# How do I get the radiant power and length of a hydrogen jet flame from radiometer readings, and how well do they fix the flux on a nearby wall?

## Question

A vent on a bulk-gas pad feeds a steady, vertical hydrogen jet flame with a heat release rate $Q$ = 2000 kW. A wall runs parallel to the flame at $r_w$ = 0.8 m from its axis. On the open side, one radiometer is moved along the line that is perpendicular to the wall and passes through the flame's midpoint. At each of six distances $r$ from the axis it faces the midpoint and reads a flux $q$. All values are made for the exercise and rounded as data would be.

| $i$ | $r_i$ (m) | $q_i$ (kW/m²) | $4\pi r_i^2q_i$ (kW) |
|---|---|---|---|
| 1 | 1.0 | 5.04 | 63.3 |
| 2 | 1.5 | 2.90 | 82.0 |
| 3 | 2.0 | 2.07 | 104 |
| 4 | 3.0 | 1.05 | 119 |
| 5 | 5.0 | 0.448 | 141 |
| 6 | 8.0 | 0.178 | 143 |

There are four independent kinds of error, each stated as a standard deviation:

- Each reading has its own random scatter of 3 %.
- The radiometer's gain, common to all readings, is uncertain by 5 %.
- The position of the flame axis along the line of measurement is uncertain by 0.03 m.
- The heat release rate is uncertain by 4 %.

I tried the point-source law $q=\chi Q/(4\pi r^2)$, where $\chi$ is the fraction of the heat release that is radiated. It makes the last column a constant, but mine grows by a factor of 2.3. I have no measurement of the flame length.

Can I infer both $\chi$ and the length from these readings? I also need the largest radiant flux on the wall, and the distance on the open side at which the flux falls to an assumed limit of $q_*$ = 1.5 kW/m². How do the errors carry through to each of these?

## Answer

Both parameters can be inferred. For a flame of finite length, the shape of the curve $q(r)$ fixes the length, and the height of the curve then fixes the radiant power.

### 1. The flux from a line flame

Take these premises:

- The flame is a straight segment of length $L=2a$ and zero thickness, parallel to the wall.
- It radiates a total power $P=\chi Q$, spread uniformly along its length.
- Each element radiates isotropically. The flame is optically thin, so that no element absorbs the radiation of another, and the air is transparent.
- The receiver is a small flat surface that accepts radiation from its whole forward hemisphere, weighted by the cosine of the angle of incidence.
- The wall and the ground reflect nothing and add no emission to the readings.

Throughout, $q$ means incident radiant power per unit area. Every inferred number below belongs to this model and these made-up data.

Put the flame on the vertical axis, from $\zeta=-a$ to $\zeta=a$. Consider a receiver lying in a vertical plane at distance $r$ from the axis. Let it be at height $z$ and displaced sideways by $x$ from the point opposite the midpoint. Its distance from the element $d\zeta$ is

$$\ell=\sqrt{r^2+x^2+(z-\zeta)^2}.$$

The element emits $P\,d\zeta/L$, which spreads over a sphere of area $4\pi\ell^2$ and meets the receiver with $\cos\theta=r/\ell$. Adding the elements, with $s=z-\zeta$, gives

$$q(x,z)=\frac{P}{4\pi L}\int_{z-a}^{z+a}k(s)\,ds,\qquad k(s)=\frac{r}{(r^2+x^2+s^2)^{3/2}}. \tag{1}$$

The integrand decreases as $|x|$ grows. The derivative $\partial q/\partial z$ is proportional to $k(z+a)-k(z-a)$, which is negative for $z>0$ and positive for $z<0$. The largest flux on the plane is therefore at $x=z=0$, opposite the midpoint. Since $q$ is even in $x$ and in $z$, a small sideways or vertical misplacement of the radiometer has no effect at first order.

At $x=z=0$ the integral is

$$\int_{-a}^{a}\frac{r\,ds}{(r^2+s^2)^{3/2}}=\left[\frac{s}{r\sqrt{r^2+s^2}}\right]_{-a}^{a}=\frac{L}{r\sqrt{r^2+a^2}},$$

so that

$$\boxed{q(r)=\frac{\chi Q}{4\pi r\sqrt{r^2+L^2/4}}} \tag{2}$$

This one formula describes both your radiometer readings and the peak flux on the wall. Its limits are

$$q\to\frac{P}{4\pi r^2}\quad(r\gg L),\qquad q\to\frac{P}{2\pi rL}\quad(r\ll L).$$

The far limit is the point-source law and does not contain $L$. The near limit contains the power per unit length, $P/L$. Neither limit by itself separates the two parameters.

According to (2), your last column is

$$4\pi r^2q=\frac{P}{\sqrt{1+a^2/r^2}},$$

which rises with $r$ and approaches $P$ from below. The point-source law thus underestimates the power when it is applied to a reading, and overestimates the flux when it is given the true power.

### 2. Inversion from two readings

Take readings at $r_i<r_j$ and form a ratio in which $P$ cancels:

$$t=\frac{r_iq_i}{r_jq_j}=\sqrt{\frac{r_j^2+a^2}{r_i^2+a^2}}.$$

Squaring and solving for $a^2$ gives

$$a^2=\frac{r_j^2-t^2r_i^2}{t^2-1},\qquad P=4\pi r_iq_i\sqrt{r_i^2+a^2}. \tag{3}$$

As $a$ goes from zero to infinity, $t$ falls monotonically from $r_j/r_i$ to 1. A solution with finite, positive length therefore exists, and is unique, when $1<t<r_j/r_i$. In words, the flux must fall faster than $1/r$ and more slowly than $1/r^2$ between the two positions.

Your innermost and outermost readings give $t$ = 3.54, inside the allowed interval from 1 to 8. Equation (3) then yields $L$ = 4.23 m and $P$ = 148 kW.

The two outermost readings give $t$ = 1.57, against the point-source value $r_6/r_5$ = 1.60. The logarithms of these two numbers differ by 1.7 %, while the scatter of a ratio of two readings is 4.2 %. That pair alone cannot distinguish your flame from a point.

### 3. Inversion from all six readings

The scatter is the same fraction of every reading, so I treat it as an error of standard deviation $\sigma$ = 3 % in $\ln q_i$ and fit the logarithms with equal weights. Logarithms of dimensional quantities refer to their values in kW and m, a choice that cancels in differences.

For a trial half-length $a$, each reading supplies its own estimate of $\ln P$:

$$u_i(a)=\ln\left(4\pi r_iq_i\sqrt{r_i^2+a^2}\right).$$

The residual $\ln q_i-\ln q(r_i)$ equals $u_i-\ln P$, and the quantity to minimise is

$$\Phi=\sum_{i=1}^{N}\left[u_i(a)-\ln P\right]^2,\qquad N=6.$$

At fixed $a$ the minimum is at $\ln P=\bar u$, where a bar denotes the mean over the readings. For the dependence on $a$, define

$$w(r)=\frac{a^2}{r^2+a^2},\qquad w_i=w(r_i),$$

which runs from 1 at the flame to 0 far away. Since $\partial u_i/\partial\ln a=w_i$, the remaining condition for a minimum is one equation in one unknown:

$$\sum_i w_i(a)\left[u_i(a)-\bar u(a)\right]=0. \tag{4}$$

Solving it numerically gives $a$ = 2.19 m, and hence

**$L$ = 4.38 m, $P$ = 150 kW, $\chi=P/Q$ = 7.50 %.**

| $r_i$ (m) | $w_i$ | fitted flux (kW/m²) | residual (%) |
|---|---|---|---|
| 1.0 | 0.827 | 4.96 | 1.5 |
| 1.5 | 0.680 | 3.00 | -3.4 |
| 2.0 | 0.545 | 2.01 | 2.7 |
| 3.0 | 0.347 | 1.07 | -2.1 |
| 5.0 | 0.161 | 0.438 | 2.3 |
| 8.0 | 0.070 | 0.180 | -1.1 |

### 4. How errors in the readings reach the parameters

All error formulas from here on are first order in the errors, with $w$ evaluated at the fitted length. The symbol $\delta$ means inferred value minus true value.

The logarithmic differential of (2) is

$$d\ln q=d\ln P-w\,d\ln L-(2-w)\,d\ln r. \tag{5}$$

Thus $w$ is the sensitivity of a reading to the flame length, and $2-w$ is the local exponent with which the flux falls off.

Let $\ln q_i$ carry an error $e_i$ of any origin. By (5), the residual after fitting is $e_i-\delta\ln P+w_i\,\delta\ln L$. With the abbreviation $A=\delta\ln P-\bar w\,\delta\ln L$,

$$\Phi=\sum_i\left[e_i-A+(w_i-\bar w)\,\delta\ln L\right]^2.$$

Because $\sum_i(w_i-\bar w)=0$, the minimisations over $A$ and $\delta\ln L$ separate. The first gives $A=\bar e$, and the result is

$$\delta\ln L=-\frac1S\sum_i(w_i-\bar w)\,e_i,\qquad \delta\ln P=\bar e+\bar w\,\delta\ln L, \tag{6}$$

where

$$S=\sum_i(w_i-\bar w)^2.$$

For your positions, $\bar w$ = 0.438 and $S$ = 0.442.

Now take the $e_i$ to be the independent scatter. Then $\bar e$ has variance $\sigma^2/N$, and its covariance with $\delta\ln L$ vanishes, again because the $w_i-\bar w$ sum to zero. Equation (6) gives

$$\sigma_{\ln L}=\frac{\sigma}{\sqrt S},\qquad \sigma_{\ln P}=\sigma\sqrt{\frac1N+\frac{\bar w^2}{S}},\qquad \operatorname{cov}(\ln P,\ln L)=\frac{\sigma^2\bar w}{S}. \tag{7}$$

The scatter contributes 4.5 % to the length and 2.3 % to the power. Their correlation coefficient is 0.85. It is positive because a longer flame gives less flux at the same power, so a fit that overestimates the length compensates with more power.

By (7), the scatter's contribution to the length error falls as the spread $S$ of the $w_i$ grows. Since $0<w_i<1$, we have $w_i^2<w_i$ and

$$S=\sum_iw_i^2-N\bar w^2<N\bar w(1-\bar w)\le\frac N4.$$

No arrangement of $N$ such readings can therefore bring $\sigma_{\ln L}$ below $2\sigma/\sqrt N$, which is 2.4 % for six readings.

The residuals provide a check on the model. The fit removes two of the $N$ independent components of the error, so the expected minimum of $\Phi$ is $(N-2)\sigma^2$. Your data give $\sqrt{\Phi/(N-2)}$ = 2.9 %, consistent with the stated scatter. A point source, with $a=0$ and one fitted parameter, gives $\sqrt{\Phi/(N-1)}$ = 32 %, more than ten times that scatter.

### 5. The wall flux and the limit distance

Putting $r=r_w$ in (2) gives the peak flux on the wall,

**$q_w$ = 6.41 kW/m².**

A point source of the same power would give 18.7 kW/m², higher by the factor $\sqrt{1+a^2/r_w^2}$ = 2.91. For this factor to be at most $1+\varepsilon$, a receiver must be at

$$r\ge\frac{L}{2\sqrt{2\varepsilon+\varepsilon^2}}.$$

With a chosen tolerance of $\varepsilon$ = 5 %, that means at least 6.8 m from this flame.

The six readings follow a curve that bends from a $1/r$ fall near the flame to a $1/r^2$ fall far from it, and at the wall the point-source law lies well above that curve. The plot shows (2) and its two limits on logarithmic axes, all with the fitted $P$ = 150 kW and $L$ = 4.38 m. The limits cross at $r=L/2$ = 2.19 m, so the position of the bend fixes the length.

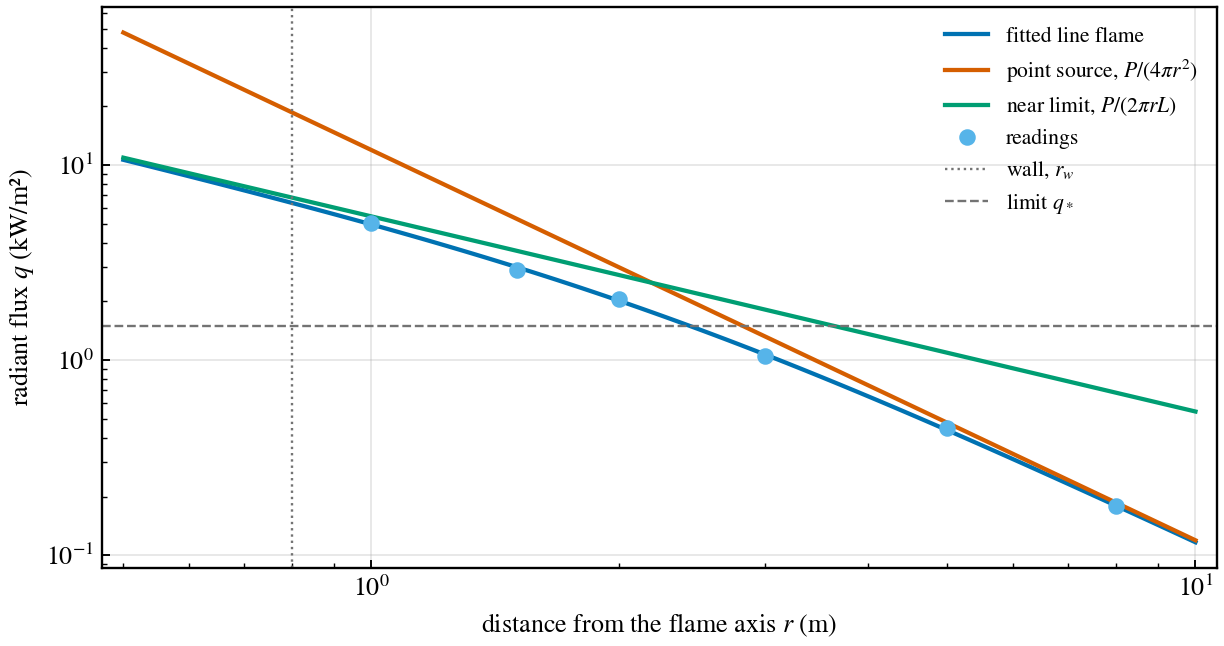

For the error of the flux predicted at any fixed distance, combine (5) and (6):

$$\delta\ln q(r)=\bar e-\left[w(r)-\bar w\right]\delta\ln L. \tag{8}$$

For independent scatter the two terms are uncorrelated, so

$$\sigma_{\ln q}(r)=\sigma\sqrt{\frac1N+\frac{[w(r)-\bar w]^2}{S}}. \tag{9}$$

At the wall, $w_w=w(r_w)$ = 0.882, and (9) gives 2.3 %. Treating the errors of $P$ and $L$ as independent would give the larger figure of 4.6 %. The difference arises because their correlated errors partly cancel in the flux.

To find where the flux equals $q_*$, define $b^2=P/(4\pi q_*)$, so that $b$ is the distance the point-source law would give. Equation (2) becomes $r_*^2(r_*^2+a^2)=b^4$, a quadratic in $r_*^2$ whose positive root gives

$$r_*=\sqrt{\frac{\sqrt{a^4+4b^4}-a^2}{2}}. \tag{10}$$

Here $b$ = 2.82 m and **$r_*$ = 2.43 m**.

Raising the predicted curve by $\delta\ln q$ moves its crossing with $q_*$ outward. By (5),

$$\delta\ln r_*=\frac{\delta\ln q(r_*)}{2-w_*}, \tag{11}$$

with $w_*=w(r_*)$ = 0.447. This is close to $\bar w$, where (9) has its minimum, and the scatter contributes 0.79 % to $r_*$.

### 6. Errors shared by all readings

**Gain.** A gain error makes every $e_i$ equal to the same number $c$. Equations (6) and (8) then give

$$\delta\ln L=0,\qquad \delta\ln P=\delta\ln q_w=c,$$

and (11) gives $\delta\ln r_*=c/(2-w_*)$. The residuals are unchanged, so a good fit says nothing about the calibration.

**Heat release rate.** The fit determines $P$ without using $Q$. The error of $Q$ enters through

$$\delta\ln\chi=\delta\ln P-\delta\ln Q$$

and leaves $L$, $P$, $q_w$ and $r_*$ untouched.

**Position of the axis.** Suppose the true axis lies a distance $\Delta$ closer to the wall than its nominal position. The radiometer is then really at $r_i+\Delta$, and the wall at $r_w-\Delta$. By (5), the readings differ from those at the nominal distances by

$$e_i=-g_i\Delta,\qquad g_i=g(r_i),\qquad g(r)=\frac{2-w(r)}{r}.$$

Inserting this in (6) gives

$$\delta\ln L=K\Delta,\qquad \delta\ln P=(\bar wK-\bar g)\,\Delta,\qquad K=\frac1S\sum_i(w_i-\bar w)\,g_i. \tag{12}$$

Your positions have $\bar g$ = 0.657 m⁻¹ and $K$ = 1.14 m⁻¹, so that $\bar wK-\bar g$ = −0.16 m⁻¹. A positive $\Delta$ lowers the innermost reading by a larger fraction than the outermost. The fit reads this flatter curve as a longer flame, while the two terms in the power partly cancel.

At the wall there are two effects. The predicted flux changes according to (8), and the true flux is higher by the fraction $g_w\Delta$, with $g_w=g(r_w)$, because the flame is closer. Prediction minus truth is

$$\delta\ln q_w=-\left[\bar g+(w_w-\bar w)K+g_w\right]\Delta. \tag{13}$$

The bracket equals 2.56 m⁻¹. The two effects have the same sign: a flame displaced toward the wall looks weaker to the radiometer while it irradiates the wall more strongly.

On the open side, measure the limit distance from the nominal axis. The inferred position shifts according to (11), while the true position moves inward by $\Delta$. With $g_*=g(r_*)$,

$$\delta r_*=\left[1-\frac{\bar g+(w_*-\bar w)K}{g_*}\right]\Delta. \tag{14}$$

This bracket is −0.045. The two effects nearly cancel here, because the displacement lowers the fitted flux and the true flux at this limit distance by almost the same fraction: per unit displacement, these fractions are $\bar g+(w_*-\bar w)K$ = 0.67 m⁻¹ and $g_*$ = 0.64 m⁻¹.

### 7. The error budget

The four sources are independent, so their variances add. The entries below are relative standard deviations in percent. The first row comes from (7), (9) and (11), and the third from (12) to (14) with $\Delta$ set to its standard deviation.

| Source | $L$ | $P$ | $\chi$ | $q_w$ | $r_*$ |
|---|---|---|---|---|---|
| Scatter | 4.5 | 2.3 | 2.3 | 2.3 | 0.8 |
| Gain | 0 | 5.0 | 5.0 | 5.0 | 3.2 |
| Axis position | 3.4 | 0.5 | 0.5 | 7.7 | 0.06 |
| Heat release | 0 | 0 | 4.0 | 0 | 0 |
| **Total** | 5.7 | 5.5 | 6.8 | 9.5 | 3.3 |

The largest contribution to the length is the scatter. For the power, the radiant fraction and the limit distance it is the gain, and for the wall flux it is the position of the axis. Taking $n$ independent readings at each position multiplies $N$ and $S$ by $n$ and leaves $\bar w$, $\bar g$ and $K$ unchanged. It divides the first row by $\sqrt n$ and does nothing to the other three.

For a uniform, optically thin line flame in transparent air, with surroundings that add nothing to the readings, your data give the following values, each with one standard deviation:

- Flame length: $L$ = 4.38 ± 0.25 m.
- Radiant power: $P$ = 150 ± 8 kW.
- Radiant fraction: $\chi$ = (7.5 ± 0.5) %.
- Peak radiant flux on the wall: $q_w$ = 6.4 ± 0.6 kW/m².
- Distance on the open side at which the flux falls to 1.5 kW/m²: $r_*$ = 2.43 ± 0.08 m.